# Hall viscosity from adiabatic deformation of the torus

**Lecturer:** Shear a torus slowly at fixed area, and a gapped quantum Hall state answers with a stress perpendicular in character to the shear rate. Its coefficient is $\eta_H=\hbar n\bar s/2$, where $n$ is the density and $\bar s$ the mean orbital spin per particle. We want it for filling $5/2$: the lowest Landau level filled with both spins, plus a Moore–Read state in the half-filled second level.

**Student:** "Orbital spin" sounds like a name for whatever number you need.

**Lecturer:** Then let a norm define it. The premises are these.

1. The torus has area $A$, $N_\phi$ flux quanta and shape $\tau=\tau_1+i\tau_2$, $\tau_2>0$. The charge $q$ and field satisfy $qB_z>0$; for electrons $\mathbf B$ points along $-z$.
2. At each $\tau$ the state is a ground state of a model Hamiltonian $H(\tau)$, isotropic in the large-system limit, without Landau-level mixing. A gap separates it from all other states with the same eigenvalues of the $\tau$-independent magnetic translations.
3. The Moore–Read state obeys a screening condition, stated below.

Use reduced coordinates $X_1,X_2\in[0,1]$:
$$x=L(X_1+\tau_1X_2),\quad y=L\tau_2X_2,\quad L=\sqrt{A/\tau_2},\quad z=X_1+\tau X_2 .$$
The shape now sits in $H(\tau)$, and the domain is fixed.

## From curvature to stress

**Student:** Why should a Berry phase produce a force?

**Lecturer:** Take a normalised state $\Psi$ with energy $E$, and let $\partial_\mu=\partial/\partial\tau_\mu$. To first order in $\dot\tau$, the Schrödinger equation admixes excited states $|k\rangle$ with amplitudes
$$c_k=\frac{i\hbar\,\dot\tau_\nu\langle k|\partial_\nu\Psi\rangle}{E_k-E}.$$
Differentiating $H\Psi=E\Psi$ gives $\langle\Psi|\partial_\mu H|k\rangle=(E-E_k)\langle\partial_\mu\Psi|k\rangle$. The denominators cancel:
$$\langle\partial_\mu H\rangle=\partial_\mu E+2\hbar\,\mathrm{Im}\langle\partial_\mu\Psi|\partial_\nu\Psi\rangle\dot\tau_\nu=\partial_\mu E-\hbar F_{\mu\nu}\dot\tau_\nu ,$$
with $F_{\mu\nu}=\partial_\mu\mathcal A_\nu-\partial_\nu\mathcal A_\mu$ and $\mathcal A_\mu=i\langle\Psi|\partial_\mu\Psi\rangle$.

Now suppose $\Psi=Z^{-1/2}\Phi$, with $\Phi$ holomorphic in $\tau$ at fixed $X$ and $Z=\langle\Phi|\Phi\rangle$. Since $\langle\Phi|\partial_\tau\Phi\rangle=\partial_\tau Z$,
$$\mathcal A=\frac i2\left(\partial_\tau\ln Z\,d\tau-\partial_{\bar\tau}\ln Z\,d\bar\tau\right).$$
Define $\bar s$ by $Z\propto\tau_2^{-N\bar s}$, to leading order in $N$. Then
$$\mathcal A_1=-\frac{N\bar s}{2\tau_2},\qquad \mathcal A_2=0,\qquad F_{12}=-\partial_2\mathcal A_1=-\frac{N\bar s}{2\tau_2^2}.$$

**Student:** That is curvature on the $\tau$ plane. Where is the viscosity?

**Lecturer:** Differentiate the coordinates at $\tau=i$. The velocity gradients are $\partial_xv_x=-\dot\tau_2/2$, $\partial_yv_y=\dot\tau_2/2$, $\partial_yv_x=\dot\tau_1$ and $\partial_xv_y=0$. With tensile stress positive, the power supplied is $A\sigma_{ij}\partial_jv_i$, so
$$\langle\partial_1H\rangle=A\sigma_{xy},\qquad \langle\partial_2H\rangle=\tfrac A2(\sigma_{yy}-\sigma_{xx}).$$
Let $v_{ij}=(\partial_iv_j+\partial_jv_i)/2$. Isotropy forbids a linear response of traceless symmetric stress to the rotation rate, so $v_{ij}$ suffices. Keeping the part linear in velocity,
$$\sigma_{xy}=\frac{\hbar n\bar s}{2}(v_{yy}-v_{xx}),\qquad \sigma_{xx}-\sigma_{yy}=4\,\frac{\hbar n\bar s}{2}\,v_{xy}.$$
With the convention $\sigma_{xy}=\eta_H(v_{yy}-v_{xx})$ and $\sigma_{xx}-\sigma_{yy}=4\eta_Hv_{xy}$,
$$\boxed{\eta_H=\tfrac12\hbar n\bar s}.$$
The power from this stress is $A\eta_H[2v_{xy}(v_{xx}-v_{yy})+2v_{xy}(v_{yy}-v_{xx})]=0$: no dissipation.

## A filled lowest level

**Student:** Show me one $\bar s$ that isn't assumed.

**Lecturer:** In a suitable gauge the kinetic momenta are $\pi_1=-i\hbar\partial_{X_1}+2\pi\hbar N_\phi X_2$ and $\pi_2=-i\hbar\partial_{X_2}$. Their commutator is $[\pi_1,\pi_2]=i\kappa^2$, $\kappa^2=2\pi\hbar^2N_\phi$. The kinetic energy is proportional to $\pi_1^2+(\pi_2-\tau_1\pi_1)^2/\tau_2^2$, whose lowering operator is
$$a=\frac{\pi_2-\tau\pi_1}{\kappa\sqrt{2\tau_2}},\qquad [a,a^\dagger]=1.$$
The lowest level, $a\psi=0$, is spanned by
$$\psi_j=\sum_k e^{i\pi N_\phi\tau(X_2+k+j/N_\phi)^2}e^{2\pi i(N_\phi k+j)X_1},\quad j=0,\dots,N_\phi-1 .$$
These are holomorphic in $\tau$. Their Fourier modes in $X_1$ are distinct, so they are orthogonal, and the sum over $k$ unfolds the $X_2$ integral:
$$\langle\psi_j|\psi_j\rangle=\int_{-\infty}^{\infty}e^{-2\pi N_\phi\tau_2u^2}du=(2N_\phi\tau_2)^{-1/2}.$$
The filled determinant has $Z\propto\tau_2^{-N/2}$. Hence $\bar s=1/2$ and $\eta_H=\hbar n/4$.

## Moore–Read in the lowest level

**Student:** A paired state isn't one determinant. You can't do that integral.

**Lecturer:** This is where screening enters. Let $N$ be even and $N_\phi=2N$. With $z_{ij}=z_i-z_j$, write
$$\Phi=\eta_D^{2N}F_c\,\mathrm{Pf}[S_a(z_{ij})]\prod_{i<j}\left[\frac{\theta_1(z_{ij})}{\eta_D}\right]^2e^{2\pi iN\tau\sum_iX_{2i}^2}.$$
Here $\eta_D=e^{i\pi\tau/12}\prod_{k\ge1}(1-e^{2\pi ik\tau})$ is the Dedekind function, and $\theta_1(z)=2\sum_{k\ge0}(-1)^ke^{i\pi\tau(k+1/2)^2}\sin[(2k+1)\pi z]$. The pair function is $S_a(z)=\theta_1'(0)\theta_a(z)/[\theta_a(0)\theta_1(z)]$, with $\theta_a$ one of the three even Jacobi theta functions. The factor $F_c$ is a theta function of $\sum_iz_i$ that sets the boundary conditions. Every factor is holomorphic in $\tau$ at fixed $X$.

Let $X_c=\sum_iX_{2i}$. Since $N\sum_iX_{2i}^2=\sum_{i<j}(X_{2i}-X_{2j})^2+X_c^2$,
$$|\Phi|^2=|F_ce^{2\pi i\tau X_c^2}|^2\,|\mathrm{Pf}\,S_a|^2\,|\eta_D|^{4N}\prod_{i<j}D_{ij}^4,\quad D=\left|\frac{\theta_1(z)}{\eta_D}\right|e^{-\pi\tau_2X_2^2}.$$
The function $-\ln D$ is the periodic potential of a two-dimensional unit charge in a uniform background. Averaging $\ln D$ over $X_1$ gives $\pi\tau_2(X_2-X_2^2-1/6)$, which integrates to zero over $0<X_2<1$. The background therefore adds no further energy.

**Student:** So the plasma doesn't notice the shape, and $Z$ is constant?

**Lecturer:** Its self-energy is still missing. From $\theta_1'(0)=2\pi\eta_D^3$, two charges at small physical distance $b$ have $D=2\pi|\eta_D|^2b/L$. Assign each charge half the pair energy at a fixed $b$. The total energy $U$ then satisfies
$$e^{-4U}=\left(\frac{2\pi|\eta_D|^2b}{L}\right)^{2N}\prod_{i<j}D_{ij}^4 .$$
Likewise $S_a\to1/z$ at short distance, so $S_a/L$ is the pair function normalised in physical length. Its Pfaffian contains $N/2$ factors. The locally normalised weight is
$$W=|F_ce^{2\pi i\tau X_c^2}|^2\,|L^{-N/2}\mathrm{Pf}\,S_a|^2\,e^{-4U}=(2\pi b)^{2N}L^{-3N}|\Phi|^2 .$$
The screening premise is $\ln\int W=cN+r(\tau)$. Here $c$ depends on density and $b$ alone, while $r/N$ and its first two $\tau$-derivatives vanish as $N\to\infty$. Therefore
$$Z\propto L^{3N}\propto\tau_2^{-3N/2},\qquad \bar s=\tfrac32 .$$
Two thirds of this comes from the squared factors and one third from pairing. For a Laughlin state, drop the Pfaffian and replace the exponent 2 by $m$. Under the corresponding screening premise, $\bar s=m/2$ and $\eta_H=\hbar nm/4$; $m=1$ reproduces the filled level.

The self-energy step replaces $D$ at small separation by $2\pi|\eta_D|^2b/L$; the figure compares this form with the full $-\ln D$ for two charges separated along $x$, at $\tau=i$ and $\tau=4i$ with the area held fixed. At small $b$ each full curve joins its short-distance form, and the two shapes stay apart by a constant offset. That offset is the shape dependence which the self-energy must include.

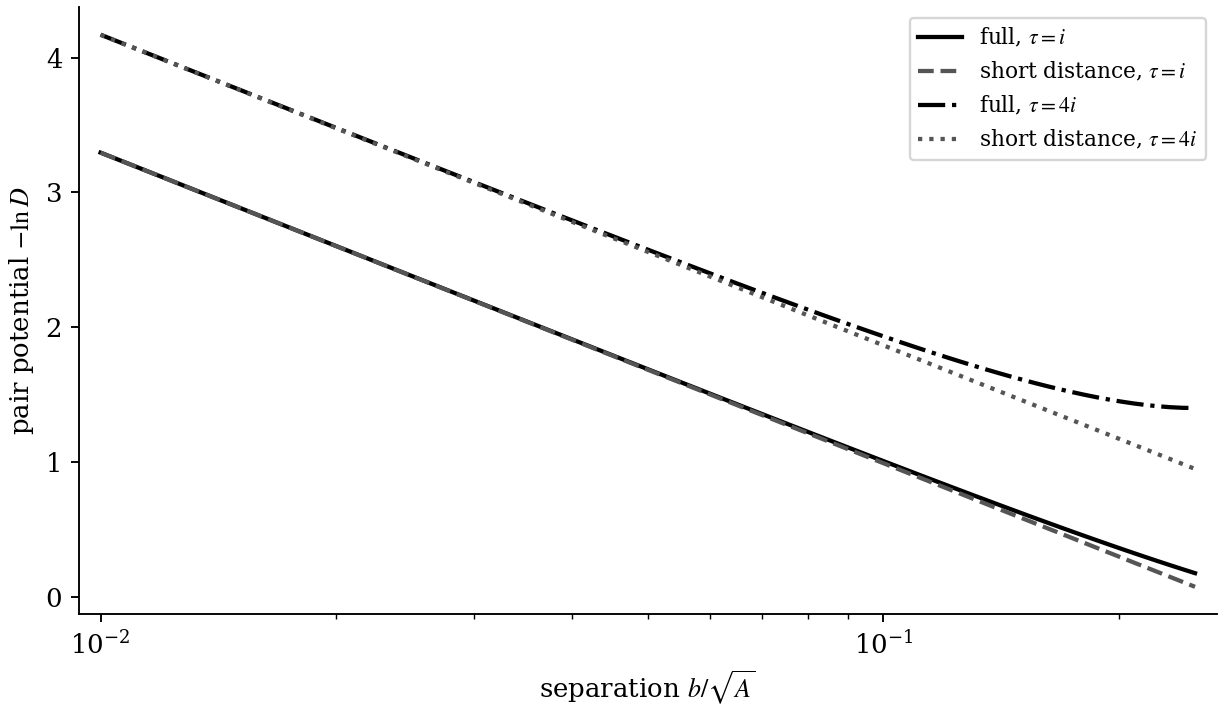

## Raising it to the second level

**Student:** The second level has the same guiding centres. I would keep $3/2$.

**Lecturer:** The cyclotron orbit also deforms. Differentiate $a^\dagger$ and eliminate $\pi_1$ with $a-a^\dagger=-2i\tau_2\pi_1/(\kappa\sqrt{2\tau_2})$:
$$da^\dagger=\frac{i\,d\tau_1\,a^\dagger-i\,d\bar\tau\,a}{2\tau_2}.$$
The raised state is $\Psi^{(1)}=\prod_ia_i^\dagger\Psi^{(0)}$, and $a_i\Psi^{(0)}=0$ removes the second term. Thus
$$d\Psi^{(1)}=\frac{iN\,d\tau_1}{2\tau_2}\Psi^{(1)}+\prod_ia_i^\dagger\,d\Psi^{(0)},\qquad \mathcal A^{(1)}=\mathcal A^{(0)}-\frac{N\,d\tau_1}{2\tau_2}.$$
Comparison with $\mathcal A_1=-N\bar s/(2\tau_2)$ shows that $\bar s$ rises by 1. In the second level, Moore–Read has $\bar s=5/2$.

**Student:** And antisymmetrising it with the filled levels doesn't spoil the sum?

**Lecturer:** The components occupy orthogonal one-particle subspaces. If a derivative takes a particle out of its subspace, the occupation numbers change and the overlap with the original state vanishes. The remaining terms are the separate Berry connections, so they add.

With $n_\phi=|qB_z|/h$, each filled level has density $n_\phi$ and the paired component $n_\phi/2$:
$$\eta_H=\frac{\hbar n_\phi}{2}\left(\frac12+\frac12+\frac12\cdot\frac52\right)=\frac98\hbar n_\phi .$$
Since $n=5n_\phi/2$, the mean is $\bar s=9/10$.

**Student:** Can I check that without the plasma?

**Lecturer:** Count on a sphere, where the shift $\mathcal S$ is defined by $N_\phi=N/\nu-\mathcal S$ and $\nu$ is the filling. The lowest level has $N_\phi+1$ orbitals per spin, the second $N_\phi+3$. The Moore–Read polynomial for $N_1$ particles has degree $2(N_1-1)-1$ in each coordinate, which must equal the orbital number minus one. So $N_\phi+2=2N_1-3$, and
$$N=2(N_\phi+1)+\frac{N_\phi+5}{2}=\frac52N_\phi+\frac92,\qquad \mathcal S=\frac95=2\bar s .$$
For this stack, then, $\eta_H=\hbar n\mathcal S/4$ as well.

## The number at 5/2

**Student:** Put in a field.

**Lecturer:** Take the model electron layer at a given field magnitude of 5 T. Then $n_\phi=$ 1.21 × 10¹⁵ m$^{-2}$ and $n=$ 3.02 × 10¹⁵ m$^{-2}$. The two filled levels contribute 6.37 × 10⁻²⁰ kg/s, and the Moore–Read component 7.97 × 10⁻²⁰ kg/s. Their sum is
$$\eta_H=\tfrac98\hbar n_\phi ,$$
which equals 1.43 × 10⁻¹⁹ kg/s.